"If two ferroelectric films have the same polarization $P$, the same domain-wall energy and the same applied field, then either both can stay polarized against the field or neither can." It sounds safe, since the wall energy is what a reversed region must pay for its boundary. The curves test it in a mean-field double-well model with parameters typical of ferroelectric hafnia. Only $w$ differs, the half-width over which the polarization turns around inside a wall.

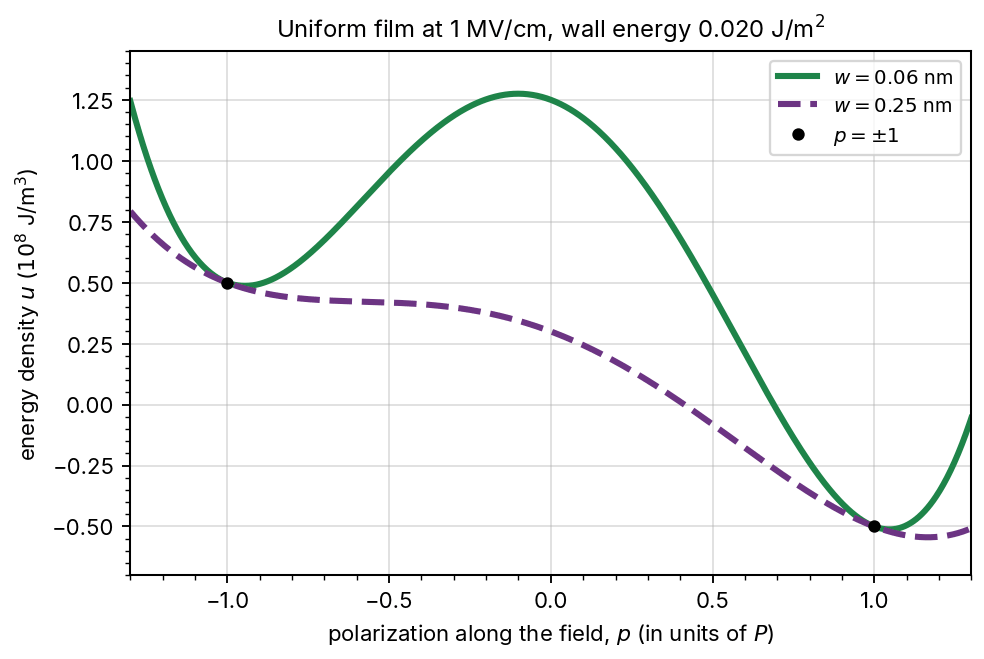

Look just to the right of the left black dot. The green curve dips into a shallow minimum and then climbs a high hump, so a uniform film polarized against the field can stay there. The purple curve has no minimum on that side. It flattens near $p=-0.6$ but keeps falling, and the film slides over to positive $p$.

How can equal wall energies allow this? Read both curves at $p=0$, where the field term vanishes and only the double well's own hump is left: about 1.25 and 0.30, in units of $10^8$ J/m³. Multiply each by its $w$:

$$1.25\times0.06=0.075,\qquad 0.30\times0.25=0.075 .$$

The wall energy fixes only this product of hump height and wall width. A wide wall with the same energy therefore means a low hump.

The field tilts both curves equally, by $-0.5$ per unit of $p$. Without the field, the steepest climb out of the left well is $8/(3\sqrt3)\approx1.54$ times the hump height. That is 1.92 for green, far more than the tilt, but only 0.46 for purple, just too little.

This doesn't show that a real film switches all at once. Both values of $w$ are assumed, and both are smaller than a crystal cell (about 0.5 nm), where a smooth wall profile is no longer a reliable description.